# Appendix: Mean thickness of a dielectric grown from isolated basal-plane nuclei

## A.1 Premises and notation

The basal plane of the channel is taken as an unbounded flat surface, and heights are measured from it. The deposit is treated as a continuum. The results hold under four premises.

1. **Random point nuclei.** The nuclei are immobile points of the plane, placed independently and uniformly with mean number $N$ per unit area. They form a homogeneous Poisson process.
2. **Common start.** All nuclei begin to grow at cycle number $n=0$. No nuclei form later, and no material attaches to the bare plane between them.
3. **Isotropic growth.** Every exposed surface element of the deposit advances along its normal by the same constant distance $g$ per cycle. The cycle number is treated as a continuous variable.
4. **No rearrangement.** Deposited material stays in place, also where islands meet.

By premises 2 and 3 an isolated nucleus grows into a hemisphere of radius

$$R=gn. \tag{A1}$$

An advance by $dR$ adds all points above the plane that lie within $dR$ of the existing deposit. Applied to a union of hemispheres of radius $R$, this step gives the union of hemispheres of radius $R+dR$ with the same centres. The deposit therefore remains such a union after the islands have met.

Let $z$ be the height of the deposit above a point of the plane, with $z=0$ on bare surface. The mean thickness $h$ is the expected deposited volume per unit area of the whole plane, bare parts included. The volume over any region is the area integral of $z$, and by premise 1 the statistics of $z$ are the same at every point. Hence $h=\langle z\rangle$, where the brackets denote the average over arrangements of nuclei at one fixed point. We use the abbreviations

$$b=\sqrt{\pi N},\qquad x=bR. \tag{A2}$$

The dimensionless quantity $x^2=\pi NR^2$ is the mean number of nuclei in a disc of radius $R$.

## A.2 Distribution of the local height

A nucleus at lateral distance $r<R$ from the chosen point fills the vertical line through that point from the plane up to the height $\sqrt{R^2-r^2}$. All such segments start on the plane, so their union is the longest of them. Since all hemispheres have the same radius, the longest belongs to the nearest nucleus. With $r$ now denoting the distance to that nucleus,

$$z=\begin{cases}\sqrt{R^2-r^2}, & r<R,\\ 0, & r\ge R.\end{cases} \tag{A3}$$

To find the distribution of $r$, place $M$ nuclei independently in an area $A=M/N$ that contains a disc of radius $\rho$ around the point. Each nucleus misses the disc with probability $1-\pi\rho^2/A$. The probability that all of them miss it becomes, for a large area at fixed $N$,

$$P(r>\rho)=\lim_{M\to\infty}\left(1-\frac{\pi N\rho^2}{M}\right)^{M}=e^{-b^2\rho^2}. \tag{A4}$$

The probability density of $r$ is the negative derivative of this function,

$$p(r)=2b^2r\,e^{-b^2r^2}. \tag{A5}$$

By (A3), the height exceeds a level $y$ with $0\le y<R$ precisely when $r<\sqrt{R^2-y^2}$. Equation (A4) then gives

$$P(z>y)=1-e^{-b^2(R^2-y^2)}. \tag{A6}$$

This is the filled fraction of a horizontal section at height $y$. Overlaps of any number of islands are counted once, because (A6) is the complement of the event that no island reaches the point. At $y=0$ it gives the covered fraction of the basal plane,

$$\theta=1-e^{-x^2}. \tag{A7}$$

## A.3 Mean thickness

For $0\le z\le R$ the height can be written as $z=\int_0^R\Theta(z-y)\,dy$, where $\Theta$ is the unit step function. The integrand is non-negative, so Tonelli's theorem allows the average to be taken under the integral. The average of $\Theta(z-y)$ is $P(z>y)$, and therefore

$$h=\int_0^R\left[1-e^{-b^2(R^2-y^2)}\right]dy=R-e^{-b^2R^2}\int_0^R e^{b^2y^2}\,dy. \tag{A8}$$

The substitution $s=by$ turns the last integral into $b^{-1}\int_0^x e^{s^2}ds$. With the Dawson function

$$F(x)=e^{-x^2}\int_0^x e^{s^2}\,ds, \tag{A9}$$

the mean thickness is

$$\boxed{\,h=R-\frac{F(bR)}{b},\qquad b=\sqrt{\pi N}\,} \tag{A10}$$

A flat film advancing at the same rate would have thickness $R$, so $F(bR)/b$ is the thickness deficit caused by sparse nucleation. In the form $bh=x-F(x)$, the growth curves for all values of $N$ and $g$ coincide.

## A.4 Limits and bounds

Differentiating (A9) gives

$$F'(x)=1-2xF(x),\qquad F(0)=0. \tag{A11}$$

**Sparse islands.** The function $F$ is odd and entire, so it has an expansion $F=\sum_{k\ge0}c_kx^{2k+1}$. Equation (A11) requires $c_0=1$ and $(2k+1)c_k=-2c_{k-1}$, whence $c_k=(-2)^k/(2k+1)!!$. In (A10) the linear term cancels $R$, leaving

$$h=h_0\left(1-\frac{2}{5}x^2+\frac{4}{35}x^4-\cdots\right),\qquad h_0=\frac{2\pi}{3}NR^3. \tag{A12}$$

Here $h_0$ is the volume of one hemisphere times the density of nuclei. For $x\to0$ the mean thickness thus grows as $n^3$.

To bound the effect of overlap, put $y=Rt$ in (A8):

$$\frac{h}{R}=\int_0^1\left(1-e^{-u}\right)dt,\qquad u=x^2(1-t^2). \tag{A13}$$

For $u\ge0$ one has $u-u^2/2\le1-e^{-u}\le u$. The integrals of $1-t^2$ and $(1-t^2)^2$ over the unit interval are $2/3$ and $8/15$, so for every $x$

$$h_0\left(1-\frac{2}{5}x^2\right)\le h\le h_0. \tag{A14}$$

The function $1-e^{-u}$ is also increasing and concave, and it vanishes at $u=0$. The integrand of (A13) therefore lies between $(1-t^2)\theta$ and $\theta$. The mean height of the covered part, $h/\theta$, consequently lies between $2R/3$ and $R$.

**Merged islands.** Write $2xF$ as the ratio of $\int_0^x e^{s^2}ds$ to $e^{x^2}/(2x)$. Both diverge as $x\to\infty$, and l'Hôpital's rule gives

$$\lim_{x\to\infty}2xF(x)=\lim_{x\to\infty}\frac{1}{1-1/(2x^2)}=1. \tag{A15}$$

The deficit then behaves as

$$R-h\sim\frac{1}{2\pi NR}\qquad(x\to\infty). \tag{A16}$$

It tends to zero, so the asymptote of $h(n)$ is the line $gn$ through the origin.

## A.5 Growth per cycle

Equations (A1), (A10) and (A11) give

$$\frac{dh}{dn}=g\,[1-F'(x)]=g\,G(x),\qquad G(x)=2xF(x). \tag{A17}$$

The factor $G$ is the exposed area of the deposit per unit area of the plane. To see this, note that the normal of a hemisphere at height $z$ makes an angle with the vertical whose cosine is $z/R$. A unit of projected area thus carries a surface area $R/z$. Averaging with (A5) and using $r\,dr=-z\,dz$ yields

$$\int_0^R\frac{R}{z}\,p(r)\,dr=2b^2R\int_0^R e^{-b^2(R^2-z^2)}\,dz=2xF(x). \tag{A18}$$

Equation (A17) therefore states that the added volume equals the exposed area times the normal advance, as premise 3 requires.

The derivative of the area factor is $G'=2[x-(2x^2-1)F]$, which is positive for $0<x\le1/\sqrt2$. For larger $x$ write $G'=-2(2x^2-1)e^{-x^2}D(x)$, where

$$D(x)=\int_0^x e^{s^2}ds-\frac{x\,e^{x^2}}{2x^2-1},\qquad D'(x)=\frac{2e^{x^2}}{(2x^2-1)^2}>0. \tag{A19}$$

The function $D$ starts from $-\infty$ just above $x=1/\sqrt2$ and increases without bound, so it has a single zero $x_*$. Hence $G$ rises from zero to a single maximum and then falls towards 1, by (A15). Solving $(2x^2-1)F(x)=x$ gives $x_*$ = 1.502, where $G$ = 1.285 and $\theta$ = 0.895. At this stage the mean thickness grows faster than a flat film would, because the exposed surface is larger than the plane beneath it.

## A.6 Roughness

The argument that led to (A8) also applies to $z^2=\int_0^R2y\,\Theta(z-y)\,dy$:

$$\langle z^2\rangle=\int_0^R2y\left[1-e^{-b^2(R^2-y^2)}\right]dy=R^2-\frac{\theta}{b^2}. \tag{A20}$$

Subtracting the square of (A10) gives the root-mean-square roughness $w$, defined by $w^2=\langle z^2\rangle-h^2$:

$$w=\frac{1}{b}\sqrt{2xF(x)-F(x)^2-\theta}. \tag{A21}$$

## A.7 Numerical illustration: Al₂O₃ on MoS₂

Consider a model of Al₂O₃ growth on the MoS₂ basal plane that obeys premises 1 to 4, with $N$ = 10¹⁰ cm⁻² and $n$ = 50 cycles. The normal advance is an assumed parameter, $g$ = 0.1 nm per cycle, and the results below are those of this model.

The compiled in-plane lattice constant of 2H-MoS₂ at 300 K is $a$ = 3.16 Å (arXiv:1605.07067). The hexagonal surface cell has area $\sqrt3\,a^2/2$, so the given density corresponds to one nucleus per 1.16 × 10⁵ cells.

| Quantity | Equation | Value |
|---|---|---|
| Island radius $R$ | (A1) | 5 nm |
| Length $1/b$ | (A2) | 56.4 nm |
| Reduced radius $x$ | (A2) | 0.0886 |
| Deficit $F(x)/b$ | (A10) | 4.97 nm |
| Covered fraction $\theta$ | (A7) | 0.782 % |
| Mean thickness $h$ | (A10) | 0.0261 nm |
| Mean height of the covered part $h/\theta$ | (A7), (A10) | 3.34 nm |
| Growth per cycle $dh/dn$ | (A17) | 0.00156 nm |
| Roughness $w$ | (A21) | 0.312 nm |

Overlap lowers $h$ below $h_0$ by 0.31 %, within the bound (A14). The roughness exceeds the mean thickness, and the maximum of the growth per cycle lies later, at $n=x_*/(bg)$ = 847 cycles.

By (A7), a target coverage $\theta_t$ requires $\pi Ng^2n^2=-\ln(1-\theta_t)$. For $\theta_t$ = 0.99 this means 1210 cycles at the given density. Reaching the same coverage in 50 cycles requires 5.86 × 10¹² nuclei per cm², for which (A10) gives a mean thickness of 4.36 nm.

At the given density, 50 cycles leave 99.2 % of the basal plane bare. The mean Al₂O₃ thickness of the model is **0.0261 nm**, or 0.522 % of the 5 nm that a flat film would reach.

The mean thickness (A10) first follows the cubic law $h_0$ of isolated hemispheres and then bends over towards the flat-film line $gn$, as the logarithmic plot shows for $g$ = 0.1 nm per cycle. At the given density, $N$ = 10¹⁰ cm⁻², the example at 50 cycles lies well within the cubic regime, and the bend comes around the maximum of the growth per cycle at 847 cycles. At the higher density of 5.86 × 10¹² cm⁻², the deposit is already close to the flat film after 50 cycles.

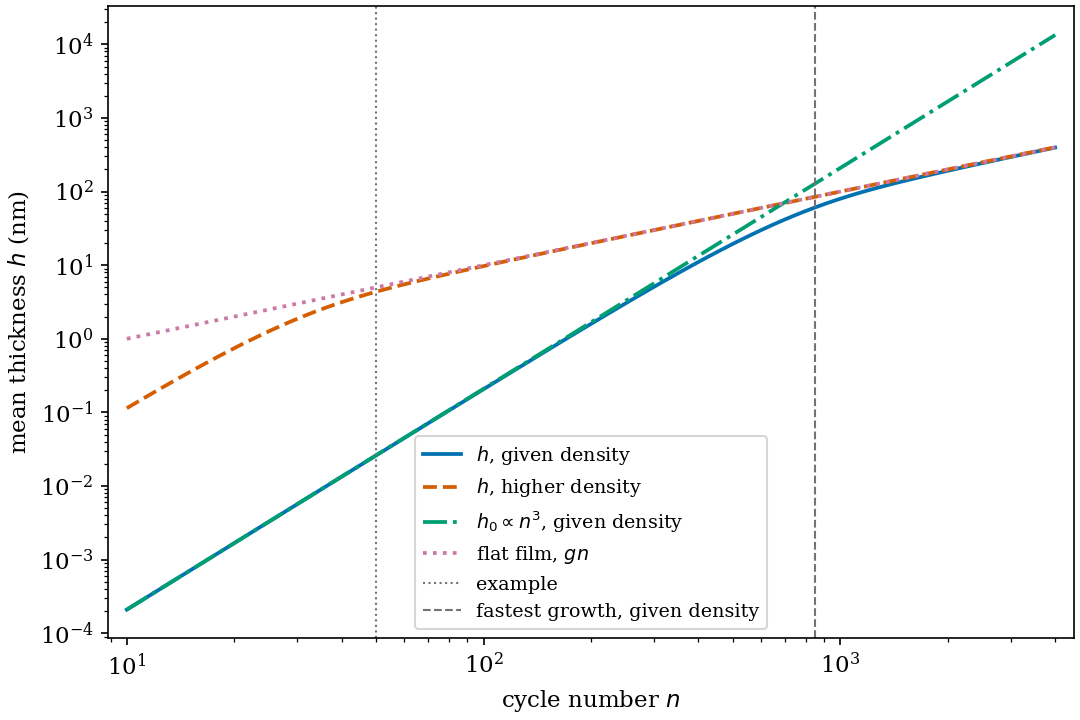

